# Diffusion noise and hot-carrier noise temperature: limits and scaling

## Results

**Conventions.** Spectral densities are one-sided in $f=\omega/2\pi>0$. The charge magnitude is $q$, the coordinate $x$ runs along the carrier drift, and $E$ is the force on a carrier divided by $q$. A prime on $v$ means $d/dE$, and $D$ is the diffusion coefficient along the field.

**Local source.** Carriers of density $n$ with mutually uncorrelated velocity fluctuations $\delta v$ give, at frequencies far below the inverse correlation time,

$$S_J(\mathbf r,\mathbf r')=4q^2nD\,\delta(\mathbf r-\mathbf r'),\qquad D=\int_0^\infty\langle\delta v(0)\,\delta v(t)\rangle\,dt .$$

**Uniform sample.** With $v'(E)>0$, the noise temperature defined by $S_I=4kT_n\,dI/dV$ is

$$kT_n=\frac{qD(E)}{v'(E)} .$$

At low field $v'\to\mu_0$, and the Einstein relation $D\to\mu_0kT_0/q$ gives $T_n\to T_0$, which is Nyquist noise at the lattice temperature $T_0$.

**Hot-carrier model.** For an epilayer whose mobility falls as the inverse electron temperature $T_e$ (premises below), let $v_s$ be the saturation velocity and $j=J/(qnv_s)$. Then $D=D_0=\mu_0kT_0/q$ at every field, and

$$\frac{T_e}{T_0}=\frac{1}{1-j^2},\qquad \Theta\equiv\frac{T_n}{T_0}=\frac{1+j^2}{(1-j^2)^2},\qquad 0\le j<1 .$$

**Epilayer in series with its Schottky junction.** For an undepleted length $L$ and $\Lambda=Lv_s/D_0$, the noise temperature of the whole diode is

$$\frac{T_{\rm tot}}{T_0}=\frac12+\Big(\Theta-\frac12\Big)\frac{a}{1+a},\qquad a=\Lambda j\,\Theta .$$

## Premises of the model

1. The carriers obey classical Maxwell–Boltzmann statistics, and the lattice stays at $T_0$.
2. The mobility is $v/E=\mu_0T_0/T_e$.
3. The energy balance counts thermal energy, with relaxation time $\tau_e$:
$$\tfrac32k\,\dot T_e=qEv-\tfrac32k(T_e-T_0)/\tau_e .$$
4. The velocity autocorrelation is $(kT_e/m)\,e^{-|t|/\tau_m}$ with $\tau_m=m(v/E)/q$. It contains no part from energy fluctuations.
5. The junction obeys $J\propto e^{qV_j/kT_0}$, carries full shot noise $2qI$, and fluctuates independently of the epilayer. $L$ is held fixed as the bias varies.

## Dimensional analysis

The quantities $\mu_0$, $v_s$ and $kT_0/q$ have independent dimensions in volt, metre and second. They supply the natural units

$$E_c=\frac{v_s}{\mu_0},\qquad \ell_0=\frac{D_0}{v_s},\qquad t_0=\frac{D_0}{v_s^2}.$$

At zero frequency $T_n/T_0$ can therefore depend on $E/E_c$ alone, or equivalently on $j$. A frequency adds the group $\omega t_0$, a length adds $\Lambda=L/\ell_0$, and the mass adds

$$\zeta=\frac{\tau_m(E\to0)}{\tau_e}=\frac{2mv_s^2}{3kT_0},\qquad \tau_e=\tfrac32t_0 .$$

At fixed $\mu_0$, $v_s$ and $j$, $T_n$ is proportional to $T_0$, and $\Lambda$ to $1/T_0$. At fixed $J$ the density enters through $j\propto1/n$. In a densely doped layer the relative excess $T_n/T_0-1$ thus falls as $3(J/qnv_s)^2$, and it diverges as $n$ decreases towards $J/(qv_s)$.

## Regimes and leading corrections

Here $y=E/E_c$, $\Omega=\omega\tau_e$ and $\epsilon=1-j$.

| Parameter | Small | Large |
|---|---|---|
| Field $y$ | $\Theta=1+3y^2-y^4+\dots$ | $\Theta=2y^2+y+\frac12+\dots$ |
| Current $j$ | $\Theta=1+3j^2+5j^4+\dots$ | $\Theta=\frac{1}{2\epsilon^2}+\frac18+\dots$ |
| Frequency $\Omega$ | $T_n(0)-[T_n(0)-T_e]\frac{\Omega^2}{1-j^4}$ | $T_e\left[1+\frac{2j^2(1+j^2)}{\Omega^2}\right]$ |
| Length, through $a$ | $\frac{T_{\rm tot}}{T_0}=\frac12+(\Theta-\frac12)a$ | $\frac{T_{\rm tot}}{T_0}=\Theta-\frac{\Theta-1/2}{a}$ |

The frequency row gives $T_n(\omega)$ in the limit $\omega\tau_m\to0$ at fixed $\Omega$.

**Crossovers.**

- *Nyquist to hot-carrier noise.* $T_n=2T_0$ at $j^2=(5-\sqrt{17})/4$.
- *Differential to electron temperature.* The excess $T_n-T_e$ is halved at $\Omega_c=\sqrt{1-j^4}$.
- *Junction to epilayer noise.* The two voltage noises are equal at $2\Lambda j\,\Theta^2=1$. For $\Lambda\gg1$ this gives $j=\frac{1}{2\Lambda}-\frac{3}{4\Lambda^3}+\dots$, which to leading order is $J=qnD_0/(2L)$. For $\Lambda\ll1$ it gives $1-j=(\Lambda/2)^{1/4}$ to leading order.

## Numbers for an undepleted epilayer

The model n-type epilayer has $T_0=$ 300 K, $n=$ 5 × 10¹⁶ cm⁻³ and $L=$ 500 nm. The assumed parameters are $\mu_0=$ 4000 cm²/(V s), $v_s=$ 10⁷ cm/s and $m=$ 0.07 $m_e$. All results below belong to this model.

The scales are $qnv_s=$ 8.01 × 10⁴ A/cm², $E_c=$ 2500 V/cm, $\ell_0=$ 103 nm and $\tau_e=$ 1.55 × 10⁻¹² s. They give $\Lambda=$ 4.84. The source strength is $4q^2nD_0=$ 5.31 × 10⁻¹⁷ A² s/m.

| $J$ (A/cm²) | $j$ | $E$ (V/cm) | $T_e$ (K) | $T_n$ (K) | $T_{\rm tot}$ (K) |
|---|---|---|---|---|---|
| 10000 | 0.125 | 317 | 305 | 314 | 214 |
| 20000 | 0.250 | 666 | 320 | 362 | 276 |
| 40000 | 0.499 | 1660 | 400 | 665 | 584 |
| 60000 | 0.749 | 4270 | 683 | 2430 | 2350 |

In the first row the two-term form $T_0(1+3j^2)$ gives 314.0 K, against 314.4 K from the full expression.

The epilayer overtakes the junction in voltage noise at $J=$ 7820 A/cm². Its noise temperature reaches $2T_0$ at $J=$ 3.75 × 10⁴ A/cm².

Noise temperature is plotted against current density for the epilayer alone ($T_n$) and for the whole diode ($T_{\rm tot}$), with $T_0=$ 300 K, $n=$ 5 × 10¹⁶ cm⁻³, $L=$ 500 nm, $\mu_0=$ 4000 cm²/(V s) and $v_s=$ 10⁷ cm/s held fixed; vertical lines mark the two crossovers. At low current $T_n$ stays close to $T_0$, while $T_{\rm tot}$ starts near the junction value $T_0/2$. Towards high current both rise steeply, and $T_{\rm tot}$ approaches $T_n$ from below.

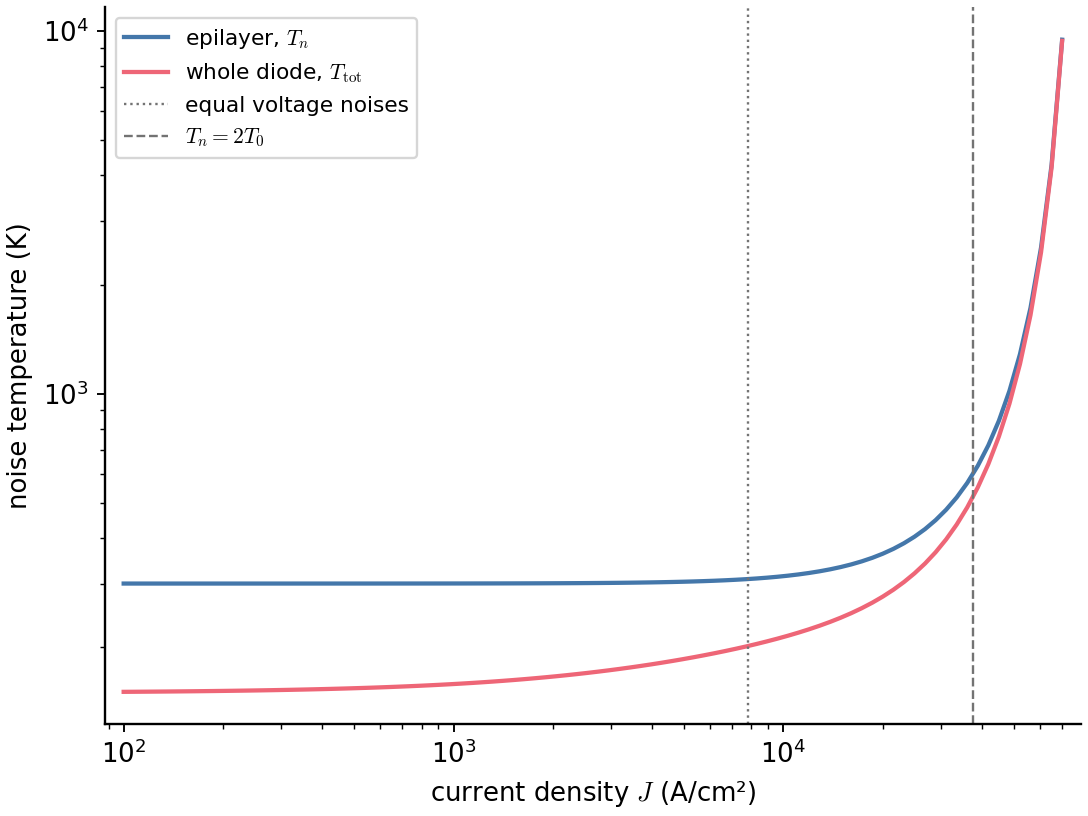

At the highest tabulated current the frequency crossover is $f_c=$ 8.49 × 10¹⁰ Hz. There $\omega_c\tau_m=$ 0.0373 and $hf_c/kT_0=$ 0.0136, which measure the neglected inertia and the quantum energy. The ratio of drift to thermal energy is $\zeta j^2(1-j^2)/2$. It is at most $\zeta/8=$ 0.0128, which measures the drift energy left out of premise 3.

## Proofs

### Local source

The fluctuating current density is $\delta\mathcal J=q\sum_i\delta v_i\,\delta(\mathbf r-\mathbf r_i)$. Cross terms between different carriers average to zero. Let the source act on weights that vary little over a carrier's displacement within one correlation time. The two positions of a carrier may then be identified, so that

$$\langle\delta\mathcal J(\mathbf r,0)\,\delta\mathcal J(\mathbf r',t)\rangle=q^2n\,C(t)\,\delta(\mathbf r-\mathbf r'),\qquad C(t)=\langle\delta v(0)\delta v(t)\rangle .$$

The one-sided density is $4\int_0^\infty(\cdot)\cos\omega t\,dt$, and its low-frequency limit is the stated source. For premise 4,

$$D(\omega)=\frac{kT_e}{m}\,\frac{\tau_m}{1+\omega^2\tau_m^2} .$$

The leading correction to the source is thus the factor $1-\omega^2\tau_m^2$, and the source is halved at $\omega\tau_m=1$. At low frequency $D=kT_e\tau_m/m=(v/E)kT_e/q$, and premise 2 turns this into $D_0$.

### Uniform sample

Take a layer of area $A$ and permittivity $\varepsilon$, with $\delta\mathcal J$ now averaged over the cross-section. The total current density is the same at every $x$:

$$\delta J=\varepsilon\,\partial_t\delta E+qnv'\delta E+qv\,\delta n-qD\,\partial_x\delta n+\delta\mathcal J,\qquad \varepsilon\,\partial_x\delta E=q\,\delta n .$$

Average over $L$ at fixed voltage, where $\int\delta E\,dx=0$. The first two terms vanish. The next two reduce to differences of $\delta E$ and $\delta n$ between the ends, and these vanish under the premise of equal perturbations at both ends. The average of $\delta\mathcal J$ remains:

$$S_I=\frac{1}{L^2}\iint S_J\,d^3r\,d^3r'=\frac{4q^2nDA}{L} .$$

A uniform field change gives $dI/dV=qnv'A/L$. Division by $4k\,dI/dV$ yields $kT_n=qD/v'$.

In the model $D=D_0$, so the short-circuit noise $S_I$ does not depend on current. The rise of $T_n$ comes from the falling differential conductance.

### Field and current dependence

Write $u=T_e/T_0$. The steady energy balance with $v=\mu_0E/u$ reads

$$u(u-1)=y^2,\qquad E_c^2=\frac{3kT_0}{2q\mu_0\tau_e},\qquad u=\tfrac12\big(1+\sqrt{1+4y^2}\big).$$

For large $y$, $u/y\to1$, so $v\to\mu_0E_c=v_s$. This fixes $\tau_e=\frac32D_0/v_s^2$. Differentiating the balance gives $du/dy=2y/(2u-1)$, hence

$$\frac{v'}{\mu_0}=\frac1u-\frac{2y^2}{u^2(2u-1)}=\frac{1}{u(2u-1)} .$$

Since $D=D_0$, $\Theta=\mu_0/v'=2u^2-u$. Using $u^2=u+y^2$,

$$\Theta=u+2y^2=\tfrac12+2y^2+\tfrac12\sqrt{1+4y^2} .$$

Expanding the root gives both field entries of the table. Because $j=v/v_s=y/u$, the balance becomes $j^2=1-1/u$. This gives $u=1/(1-j^2)$ and the stated $\Theta(j)$.

Near saturation, $j=1-\epsilon$ gives

$$\Theta=\frac{2-2\epsilon+\epsilon^2}{\epsilon^2(2-\epsilon)^2}=\frac{1}{2\epsilon^2}+\frac18+O(\epsilon) .$$

Setting $\Theta=2$ gives $2j^4-5j^2+1=0$, whose root below one is the stated crossover.

### Frequency dependence

In scaled form the balance is $\tau_e\dot u=yj-(u-1)$ with $j=y/u$. Linearised at frequency $\omega$, with steady values as coefficients,

$$(1+j^2+i\Omega)\,\delta u=2j\,\delta y,\qquad \delta j=\frac{\delta y-j\,\delta u}{u} .$$

Elimination of $\delta u$ gives

$$\frac{\delta j}{\delta y}=(1-j^2)\,\frac{1-j^2+i\Omega}{1+j^2+i\Omega} .$$

For $\omega\tau_m\to0$ the source stays at $D_0$, and $T_n/T_0$ is the inverse real part of this response:

$$T_n(\omega)=T_e\left[1+\frac{2j^2(1+j^2)}{1-j^4+\Omega^2}\right].$$

The excess over $T_e$ is a Lorentzian with half-value at $\Omega_c$. Its expansions are the two frequency entries.

### Junction and epilayer

Per unit area the junction has differential resistance $r_j=kT_0/(qJ)$ and voltage noise $2qJr_j^2=4k(T_0/2)r_j$. Its noise temperature is therefore $T_0/2$. The epilayer has $r_e=L\Theta/(qn\mu_0)$, so $r_e/r_j=\Lambda j\,\Theta=a$. Independent voltage noises add:

$$T_{\rm tot}=\frac{r_jT_0/2+r_eT_n}{r_j+r_e}=T_0\,\frac{1/2+a\Theta}{1+a} .$$

This is the stated result, and expansion in $a$ or $1/a$ gives the length entries.

The voltage noises are equal when $a\Theta=\frac12$. For $\Lambda\gg1$ the root lies at small $j$, where $\Theta^2=1+6j^2+\dots$. Solving $j(1+6j^2)=1/(2\Lambda)$ by iteration gives the two stated terms. For $\Lambda\ll1$ the root lies near saturation, where $\Theta^2\approx1/(4\epsilon^4)$. The condition becomes $\Lambda/(2\epsilon^4)=1$, which gives $\epsilon=(\Lambda/2)^{1/4}$.